\subsection*{Question and conventions}

A lot of $N=16$ wafers is split completely at random between two etch endpoint settings, $n_1=8$ wafers to setting 1 and $n_0=N-n_1$ to setting 0; every subset of $n_1$ wafers is equally likely. Wafer $i$ has fixed potential responses $y_i(1)$ and $y_i(0)$, the residual film thicknesses under the two settings, and its response depends on its own setting alone. Find the randomisation variance $V$ of $\hat\tau=\bar Y_1-\bar Y_0$, the difference between the observed arm means.

Write $\bar y(z)$ for the mean of $y_i(z)$ over all $N$ wafers, and let
\begin{equation}
S_z^2=\frac{\sum_i [y_i(z)-\bar y(z)]^2}{N-1},\qquad
S_{10}=\frac{\sum_i [y_i(1)-\bar y(1)][y_i(0)-\bar y(0)]}{N-1}.
\end{equation}
The individual effects $\tau_i=y_i(1)-y_i(0)$ have variance $S_\tau^2=S_1^2+S_0^2-2S_{10}$, with the same divisor.

The model lot has two equal groups with these assumed potential responses:

\begin{center}
\begin{tabular}{lcc}
Group & $y(1)$ in nm & $y(0)$ in nm\\ \hline
A & 24 & 21\\
B & 18 & 17
\end{tabular}
\end{center}

In each column the deviations from the mean are plus and minus half the group difference. Hence $S_1^2=9.60\ \mathrm{nm^2}$, $S_0^2=4.27\ \mathrm{nm^2}$, $S_{10}=6.40\ \mathrm{nm^2}$ and $S_\tau^2=1.07\ \mathrm{nm^2}$.

\subsection*{Wrong attempt (the answer below is incorrect)}

Each arm is a simple random sample without replacement from the $N$ wafers, so
\begin{equation}
\operatorname{Var}(\bar Y_z)=\left(1-\frac{n_z}{N}\right)\frac{S_z^2}{n_z}.
\label{eq:arm}
\end{equation}
The arms are treated as independent samples, and their variances are added:
\begin{equation}
V_{\text{wrong}}=\left(1-\frac{n_1}{N}\right)\frac{S_1^2}{n_1}
+\left(1-\frac{n_0}{N}\right)\frac{S_0^2}{n_0}.
\label{eq:wrong}
\end{equation}
For the model lot this gives $V_{\text{wrong}}=0.867\ \mathrm{nm^2}$, a standard error of 0.931 nm.

\subsection*{Symptom}

Let the settings have no effect on any wafer, $y_i(1)=y_i(0)=y_i$, and let $n_1=n_0=N/2$. The two arms together contain every wafer, so $\bar Y_0=2\bar y-\bar Y_1$ and $\hat\tau=2(\bar Y_1-\bar y)$. With $S^2$ the variance of the $y_i$, equation \eqref{eq:arm} then gives
\begin{equation}
V=4\operatorname{Var}(\bar Y_1)=4\cdot\frac12\cdot\frac{S^2}{N/2}=\frac{4S^2}{N}.
\end{equation}
Equation \eqref{eq:wrong} gives $2S^2/N$, half of this.

\subsection*{Faulty line}

Equation \eqref{eq:arm} is correct. The fault is in \eqref{eq:wrong}: a wafer placed in one arm is missing from the other, so the arm means are dependent, and the term $-2\operatorname{Cov}(\bar Y_1,\bar Y_0)$ has been dropped.

\subsection*{Mended derivation}

Let $Z_i=1$ if wafer $i$ receives setting 1, and $Z_i=0$ otherwise. Then $\operatorname{Var}(Z_i)=n_1n_0/N^2$, and for $i\ne j$
\begin{equation}
\operatorname{Cov}(Z_i,Z_j)=\frac{n_1(n_1-1)}{N(N-1)}-\frac{n_1^2}{N^2}
=-\frac{n_1n_0}{N^2(N-1)}.
\end{equation}
Put $u_i=y_i(1)-\bar y(1)$ and $v_i=y_i(0)-\bar y(0)$. Since $\sum_i Z_i$ is fixed, centring the responses changes no covariance. Since $\sum_i u_i=\sum_i v_i=0$, also $\sum_{i\ne j}u_iv_j=-\sum_i u_iv_i$. With $\bar Y_1=\sum_i Z_iy_i(1)/n_1$ and $\bar Y_0=\sum_i(1-Z_i)y_i(0)/n_0$,
\begin{equation}
\operatorname{Cov}(\bar Y_1,\bar Y_0)
=-\frac{1}{n_1n_0}\,\frac{n_1n_0}{N^2}\left(1+\frac{1}{N-1}\right)\sum_i u_iv_i
=-\frac{S_{10}}{N}.
\end{equation}
Restoring the covariance term gives
\begin{align}
V&=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}-\frac{S_1^2+S_0^2}{N}+\frac{2S_{10}}{N}\notag\\
&=\frac{S_1^2}{n_1}+\frac{S_0^2}{n_0}-\frac{S_\tau^2}{N}.
\label{eq:neyman}
\end{align}
This is Neyman's variance. In the no-effect case $S_\tau^2=0$, and with equal arms it returns $4S^2/N$, as required.

\paragraph{Estimate.} For $n_1,n_0\ge2$, let $s_z^2$ be the sample variance within arm $z$, with divisor $n_z-1$. It equals the sum of $[y_i(z)-y_j(z)]^2$ over unordered pairs in the arm, divided by $n_z(n_z-1)$. Each pair falls in the arm with probability $n_z(n_z-1)/[N(N-1)]$, so $E(s_z^2)=S_z^2$. The unpooled two-sample estimate $\hat V=s_1^2/n_1+s_0^2/n_0$ therefore satisfies
\begin{equation}
E(\hat V)-V=\frac{S_\tau^2}{N}\ge0.
\end{equation}
It is conservative on average, and unbiased exactly when all the $\tau_i$ are equal.

\subsection*{Size of the error}

Subtracting \eqref{eq:neyman} from \eqref{eq:wrong} gives
\begin{equation}
V_{\text{wrong}}-V=-\frac{2S_{10}}{N}.
\end{equation}
For the model lot:

\begin{center}
\begin{tabular}{lcc}
Quantity & Variance in $\mathrm{nm^2}$ & Square root in nm\\ \hline
Wrong answer $V_{\text{wrong}}$ & 0.867 & 0.931\\
Correct answer $V$ & 1.67 & 1.29\\
Mean of the estimate $E(\hat V)$ & 1.73 & 1.32
\end{tabular}
\end{center}

The slip lowers the variance by $0.800\ \mathrm{nm^2}$, which is 48\% of the correct value. The correct standard error of $\hat\tau$ is 1.29 nm.

The variances $V$, $V_{\text{wrong}}$ and $E(\hat V)$ are plotted against the response $y(1)$ of group B, with $N=16$, $n_1=8$, the group A responses $y(1)=24$ nm and $y(0)=21$ nm, and the group B response $y(0)=17$ nm held fixed. The wrong answer lies below $V$ up to 24 nm, where $S_{10}=0$, and above it beyond that point, so the slip can err in either direction. The mean of the estimate never falls below $V$ and touches it at 20 nm, where all the $\tau_i$ are equal.

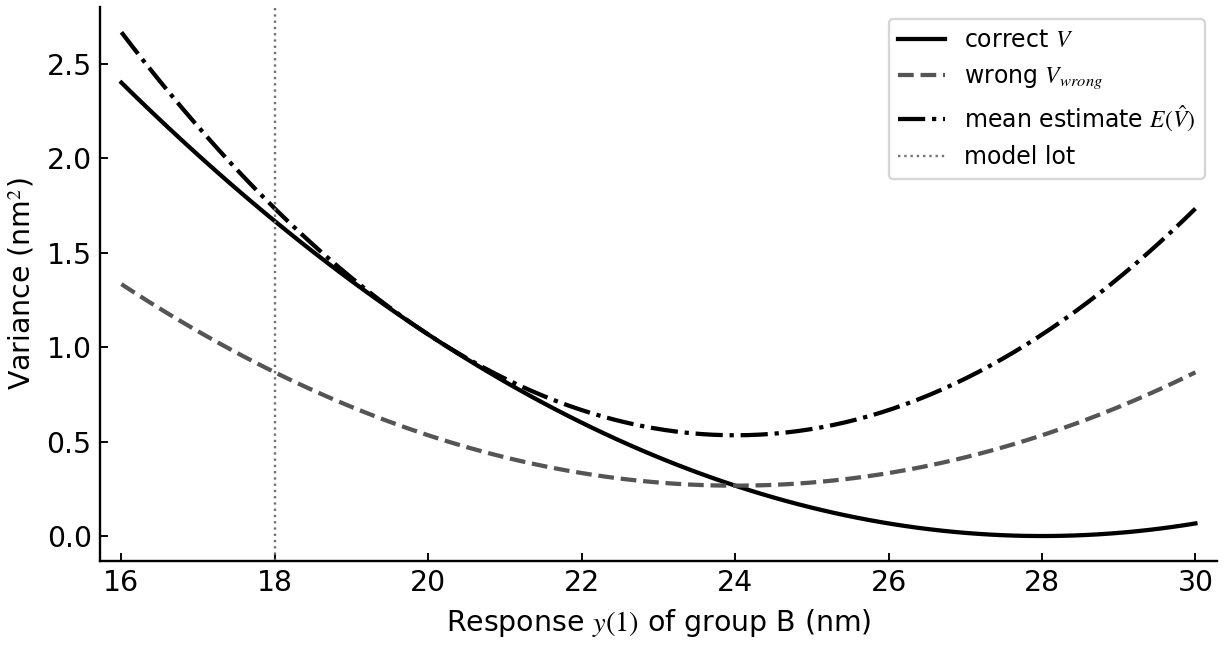

